Dear colleague,

The resistivity $\rho$ of a thick boron-doped silicon ingot can be inferred from four tips on its end face even when the gaps of the nominally 1 mm probe are unequal and imperfectly known. I derive the relation below, invert it on a set of readings and carry the errors through. A second wiring of the same tips then lets us correct the gaps and reduce the error of $\rho$.

\paragraph{The model.}
I treat the ingot as a half-space, so its side wall and back face are infinitely far away. The material is uniform, isotropic and ohmic, with current density $\mathbf{J}=-\nabla\phi/\rho$, where $\phi$ is the potential. The end face has no conducting layer of its own and passes no current except at the tips. The tips are points on a line, at $x_1<x_2<x_3<x_4$, and the two that sense the voltage draw no current. All results below rest on these premises. The distances are
\begin{equation}
s_1=x_2-x_1,\quad s_2=x_3-x_2,\quad s_3=x_4-x_3,
\end{equation}
together with $p=s_1+s_2$, $q=s_2+s_3$ and $L=s_1+s_2+s_3$.

In the steady state $\nabla\cdot\mathbf{J}=0$, so $\phi$ obeys Laplace's equation. Let a current $I$ enter at one point of the face. A radial current density $I/(2\pi r^2)$ has no component across the face and carries $I$ through every hemisphere centred on that point. Integrating the field $\rho I/(2\pi r^2)$ with $\phi=0$ at infinity gives
\begin{equation}
\phi(r)=\frac{\rho I}{2\pi r},
\end{equation}
which satisfies Laplace's equation for $r>0$ and so solves the problem for one tip. Now let the current enter at tip $i$ and leave at tip $j$, and read $V=\phi_k-\phi_l$ between the other two. With $r_{ik}=|x_i-x_k|$, superposition of the source and the sink gives
\begin{equation}
R=\frac{V}{I}=\frac{\rho}{2\pi}\,G,\qquad
G=\frac{1}{r_{ik}}-\frac{1}{r_{jk}}-\frac{1}{r_{il}}+\frac{1}{r_{jl}}.
\label{eq:general}
\end{equation}
Contact resistances drop out, because $I$ is imposed and the voltage tips carry no current.

In wiring A the current enters at tip 1 and leaves at tip 4, and $V=\phi_2-\phi_3$. Then
\begin{equation}
\rho=\frac{2\pi R_A}{G_A},\qquad
G_A=\frac{1}{s_1}+\frac{1}{s_3}-\frac{1}{s_1+s_2}-\frac{1}{s_2+s_3}.
\label{eq:A}
\end{equation}
For equal gaps $s$ we have $G_A=1/s$ and $\rho=2\pi sV/I$. In wiring B the current enters at tip 1 and leaves at tip 2, and $V=\phi_4-\phi_3$, so that
\begin{equation}
\rho=\frac{2\pi R_B}{G_B},\qquad
G_B=\frac{1}{s_2}+\frac{1}{L}-\frac{1}{p}-\frac{1}{q}
=\frac{s_1s_3(L+s_2)}{s_2Lpq}.
\label{eq:B}
\end{equation}
For equal gaps $G_B=1/(3s)$. Both factors are positive for any gaps: $G_A$ because $s_1<p$ and $s_3<q$, and $G_B$ by its last form.

These two wirings exhaust the independent information. The factor $G$ in \eqref{eq:general} is unchanged when the current pair and the voltage pair are exchanged, and it changes sign when either pair is reversed. That leaves one further wiring, with current from 1 to 3 and $V=\phi_2-\phi_4$. Its factor is $1/s_1-1/s_2-1/L+1/s_3=G_A-G_B$, so its resistance is $R_A-R_B$.

\paragraph{The data.}
The following readings and their error sizes are made up for the exercise and describe no real crystal. Imprints from an earlier landing of the probe give the recorded gaps
\begin{equation}
s_1=0.960\ \mathrm{mm},\quad
s_2=1.050\ \mathrm{mm},\quad
s_3=0.980\ \mathrm{mm}.
\end{equation}
With a current of magnitude $I=1.000$ mA, sent first forwards and then backwards, the voltages $V_+$ and $V_-$ are:
\begin{center}
\begin{tabular}{ccrr}
\hline
Wiring & Voltage & $V_+$ (mV) & $V_-$ (mV)\\
\hline
A & $\phi_2-\phi_3$ & $14.924$ & $-14.841$\\
B & $\phi_4-\phi_3$ & $3.935$ & $-3.988$\\
\hline
\end{tabular}
\end{center}
Each wiring has an unknown offset voltage $U$ that stays the same when the current is reversed. Beyond that I admit three kinds of error, all mutually independent and of zero mean. First, each tip actually sits at $x_i+\xi_i$, displaced along the line from its recorded position, with standard deviation $\sigma_x=0.005$ mm. The tips stay down while you change the wiring, so A and B share the same four $\xi_i$. Second, each voltage has an error of standard deviation $\sigma_V=0.002$ mV. Third, the ratio $V/I$ has a relative calibration error $\gamma$, common to all readings, with standard deviation $\sigma_\gamma=0.1\,\%$. Every uncertainty I quote is one standard deviation.

\paragraph{Inverting each wiring.}
From $V_\pm=\pm RI+U$ it follows that
\begin{equation}
R=\frac{V_+-V_-}{2I},\qquad U=\frac{V_++V_-}{2},\qquad
\sigma_R=\frac{\sigma_V}{\sqrt{2}\,I},
\end{equation}
where $\sigma_R$ is the part of the error of $R$ that comes from the two voltage errors. The offsets are $0.0415$ mV for A and $-0.0265$ mV for B. The resistances are $R_A=14.8825\ \Omega$ and $R_B=3.9615\ \Omega$, with $\sigma_R=0.0014\ \Omega$. The recorded gaps give $G_A=1.0720\ \mathrm{mm}^{-1}$ and $G_B=0.2967\ \mathrm{mm}^{-1}$, and \eqref{eq:A} and \eqref{eq:B} return two estimates,
\begin{equation}
\rho_A=8.723\ \Omega\,\mathrm{cm},\qquad
\rho_B=8.389\ \Omega\,\mathrm{cm}.
\end{equation}

The equal-gap formula with the nominal $s$ would give $9.351\ \Omega\,\mathrm{cm}$ from wiring A, which is $7.2\,\%$ above $\rho_A$, although the mean gap is 0.997 mm. To see why, put $s_n=s+\delta_n$ and expand:
\begin{equation}
sG_A=1-\frac{3\delta_1-2\delta_2+3\delta_3}{4s}+O(\delta^2/s^2).
\end{equation}
Our outer gaps are short and our middle gap is long, so all three deviations raise $G_A$. The linear term accounts for $7.0\,\%$.

\paragraph{How the errors carry through.}
From here on I work to first order in the errors. Neighbouring gaps share a tip and have correlated errors, so I use the independent tip positions as variables. Define the sensitivities $a_i=\partial\ln G_A/\partial x_i$ and $b_i=\partial\ln G_B/\partial x_i$. Differentiation gives
\begin{equation}
\mathbf{a}=\frac{1}{G_A}\left(\frac{1}{s_1^2}-\frac{1}{p^2},\;
-\frac{1}{s_1^2}-\frac{1}{q^2},\;
\frac{1}{s_3^2}+\frac{1}{p^2},\;
\frac{1}{q^2}-\frac{1}{s_3^2}\right),
\end{equation}
\begin{equation}
\mathbf{b}=\frac{1}{G_B}\left(\frac{1}{L^2}-\frac{1}{p^2},\;
\frac{1}{s_2^2}-\frac{1}{q^2},\;
\frac{1}{p^2}-\frac{1}{s_2^2},\;
\frac{1}{q^2}-\frac{1}{L^2}\right).
\end{equation}
At the recorded gaps their values in $\mathrm{mm}^{-1}$ are:
\begin{center}
\begin{tabular}{crrrr}
\hline
Tip & 1 & 2 & 3 & 4\\
\hline
$a_i$ & $0.781$ & $-1.239$ & $1.202$ & $-0.745$\\
$b_i$ & $-0.457$ & $2.239$ & $-2.223$ & $0.441$\\
\hline
\end{tabular}
\end{center}
The measured resistance contains the factor $G$ of the actual positions, while we divide by that of the recorded ones. Writing $\eta_A$ and $\eta_B$ for the relative errors that the voltage errors cause in $R_A$ and $R_B$, we have
\begin{equation}
\ln\frac{\rho_A}{\rho}=\mathbf{a}\cdot\boldsymbol{\xi}+\eta_A+\gamma,\qquad
\ln\frac{\rho_B}{\rho}=\mathbf{b}\cdot\boldsymbol{\xi}+\eta_B+\gamma.
\label{eq:errors}
\end{equation}
The variances and the covariance of these two logarithms are therefore
\begin{equation}
\begin{aligned}
C_{AA}&=\sigma_x^2|\mathbf{a}|^2+\sigma_R^2/R_A^2+\sigma_\gamma^2,\\
C_{BB}&=\sigma_x^2|\mathbf{b}|^2+\sigma_R^2/R_B^2+\sigma_\gamma^2,\\
C_{AB}&=\sigma_x^2\,\mathbf{a}\cdot\mathbf{b}+\sigma_\gamma^2.
\end{aligned}
\end{equation}
The uncertainty of $\rho_A$ is $0.089\ \Omega\,\mathrm{cm}$ and that of $\rho_B$ is $0.135\ \Omega\,\mathrm{cm}$. Since $a_i$ and $b_i$ have opposite signs at every tip, a displaced tip drives the two estimates apart. Their correlation coefficient $C_{AB}/\sqrt{C_{AA}C_{BB}}$ is $-0.92$.

The discrepancy between the estimates contains neither $\rho$ nor $\gamma$. With $\mathbf{u}=\mathbf{a}-\mathbf{b}$,
\begin{equation}
d=\ln\frac{\rho_A}{\rho_B}=\mathbf{u}\cdot\boldsymbol{\xi}+\eta_A-\eta_B,\qquad
\sigma_d^2=C_{AA}+C_{BB}-2C_{AB}.
\label{eq:d}
\end{equation}
Our data give $d=3.91\,\%$ against $\sigma_d=2.59\,\%$. At 1.5 standard deviations, the discrepancy is compatible with a uniform ingot and the stated tip scatter.

\paragraph{Combining the wirings.}
Take the estimate $\ln\hat\rho=w\ln\rho_A+(1-w)\ln\rho_B$. By \eqref{eq:errors} it is unbiased to first order for any fixed $w$, and its variance is $w^2C_{AA}+2w(1-w)C_{AB}+(1-w)^2C_{BB}$. Setting the derivative with respect to $w$ to zero gives the minimum,
\begin{equation}
w=\frac{C_{BB}-C_{AB}}{\sigma_d^2},\qquad
\left(\frac{\sigma_{\hat\rho}}{\rho}\right)^2=\frac{C_{AA}C_{BB}-C_{AB}^2}{\sigma_d^2}.
\label{eq:best}
\end{equation}
For our probe $w=0.616$, and the result is
\begin{equation}
\hat\rho=(8.593\pm0.021)\ \Omega\,\mathrm{cm}.
\end{equation}
The combined estimate responds to the tips through $\mathbf{h}=w\mathbf{a}+(1-w)\mathbf{b}$, to the voltages through $w\eta_A+(1-w)\eta_B$, and to the calibration through the whole of $\gamma$. The contributions to the relative uncertainty, in per cent, add in quadrature:
\begin{center}
\begin{tabular}{ccccc}
\hline
Estimate & Positions & Voltages & Calibration & Total\\
\hline
$\rho_A$ & 1.018 & 0.010 & 0.100 & 1.023\\
$\rho_B$ & 1.609 & 0.036 & 0.100 & 1.613\\
$\hat\rho$ & 0.223 & 0.015 & 0.100 & 0.245\\
\hline
\end{tabular}
\end{center}
The positions contribute most in every row. Wiring B is the less precise of the two, yet adding it reduces the uncertainty of wiring A by a factor of 4.2, because the position errors largely cancel.

How much does the choice of weight matter? The plot shows the relative uncertainty of the combined estimate against $w$, for the recorded gaps and the stated $\sigma_x$, $\sigma_V$ and $\sigma_\gamma$: it falls from $1.61\,\%$ for wiring B alone ($w=0$) to $0.245\,\%$ at $w=0.616$ and rises again to $1.02\,\%$ for wiring A alone ($w=1$). The other errors matter only near this minimum, where the position contribution comes down almost to a floor that I derive below.

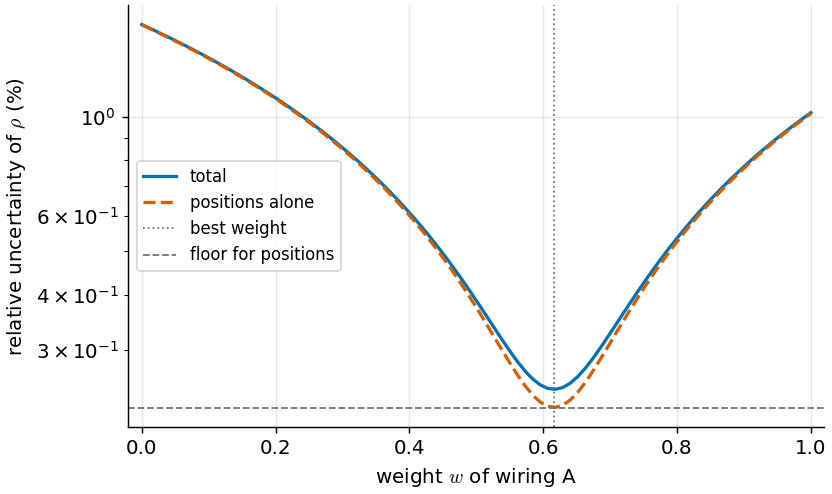

\paragraph{Inferring the gaps.}
The discrepancy $d$ also measures the tips. Estimate $\xi_i$ as $\kappa_i d$ and minimise the mean square of $\xi_i-\kappa_i d$. By \eqref{eq:d} the covariance of $\xi_i$ and $d$ is $\sigma_x^2u_i$, so
\begin{equation}
\hat\xi_i=\frac{\sigma_x^2u_i}{\sigma_d^2}\,d,\qquad
\hat s_n=s_n+\hat\xi_{n+1}-\hat\xi_n.
\end{equation}
A recorded gap has error variance $2\sigma_x^2$. Subtracting the part explained by $d$ leaves
\begin{equation}
\sigma_{\hat s_n}^2=2\sigma_x^2-\frac{\sigma_x^4\,(u_{n+1}-u_n)^2}{\sigma_d^2}.
\end{equation}
The gaps during the measurement are thus inferred to be
\begin{equation}
\begin{aligned}
\hat s_1&=(0.9531\pm0.0054)\ \mathrm{mm},\\
\hat s_2&=(1.0601\pm0.0023)\ \mathrm{mm},\\
\hat s_3&=(0.9733\pm0.0055)\ \mathrm{mm},
\end{aligned}
\end{equation}
compared with an uncertainty of 0.0071 mm for each recorded gap. The middle gap gains most. To check the linearisation, I put these gaps into the full expressions \eqref{eq:A} and \eqref{eq:B}. They return $8.5936$ and $8.5934\ \Omega\,\mathrm{cm}$, each within a tenth of a standard deviation of $\hat\rho$.

\paragraph{What no wiring can remove.}
Multiplying $\rho$ and all gaps by the same factor leaves every resistance in \eqref{eq:general} unchanged. The scale of $\rho$ therefore rests on your measurement of length, and this sets a floor on its error. Each $G$ is invariant under a common shift of the tips and homogeneous of degree $-1$ in their positions. By the shift invariance and Euler's theorem, the sensitivity $\mathbf{h}$ of any combination of wirings whose weights sum to one obeys
\begin{equation}
\sum_i h_i=0,\qquad \sum_i h_ix_i=-1.
\end{equation}
Hence $\sum_i h_i(x_i-\bar x)=-1$, where $\bar x$ is the mean tip position, and the Cauchy--Schwarz inequality bounds the position contribution:
\begin{equation}
\sigma_x|\mathbf{h}|\ \ge\ \frac{\sigma_x}{\sqrt{\sum_i(x_i-\bar x)^2}}.
\label{eq:floor}
\end{equation}
For our probe the floor is $0.2231\,\%$, and the combination \eqref{eq:best} achieves $0.2233\,\%$.

For equal gaps the floor can be reached. The sensitivities are then
\begin{equation}
\mathbf{a}=\frac{(3,-5,5,-3)}{4s},\qquad
\mathbf{b}=\frac{(-5,27,-27,5)}{12s},
\end{equation}
so wiring A alone has a position contribution of $(\sqrt{17}/2)\,\sigma_x/s$. With $\sigma_V=0$, equation \eqref{eq:best} gives $w=43/70$ and $\mathbf{h}=(3,1,-1,-3)/(10s)$. The position contribution falls to $\sigma_x/(\sqrt{5}\,s)$, which equals the bound \eqref{eq:floor} because $\sum_i(x_i-\bar x)^2=5s^2$. The floor falls with a smaller tip scatter $\sigma_x$ or a larger spread $\sum_i(x_i-\bar x)^2$ of the tips. With the present gaps it would equal the calibration error at $\sigma_x=0.0022$ mm.

\paragraph{The values behind the readings.}
I made the voltages from an assumed resistivity of $8.600\ \Omega\,\mathrm{cm}$, assumed actual gaps of 0.953, 1.061 and 0.975 mm, and assumed offsets of $0.040$ and $-0.025$ mV, perturbing and rounding each reading by less than $2\sigma_V$ in all. The inferred $\hat\rho$ and the three inferred gaps each lie within one standard deviation of these values. Wiring A with the recorded gaps is $1.4\,\%$ too high, and the equal-gap formula is $8.7\,\%$ too high.

With best regards,

Your colleague in theory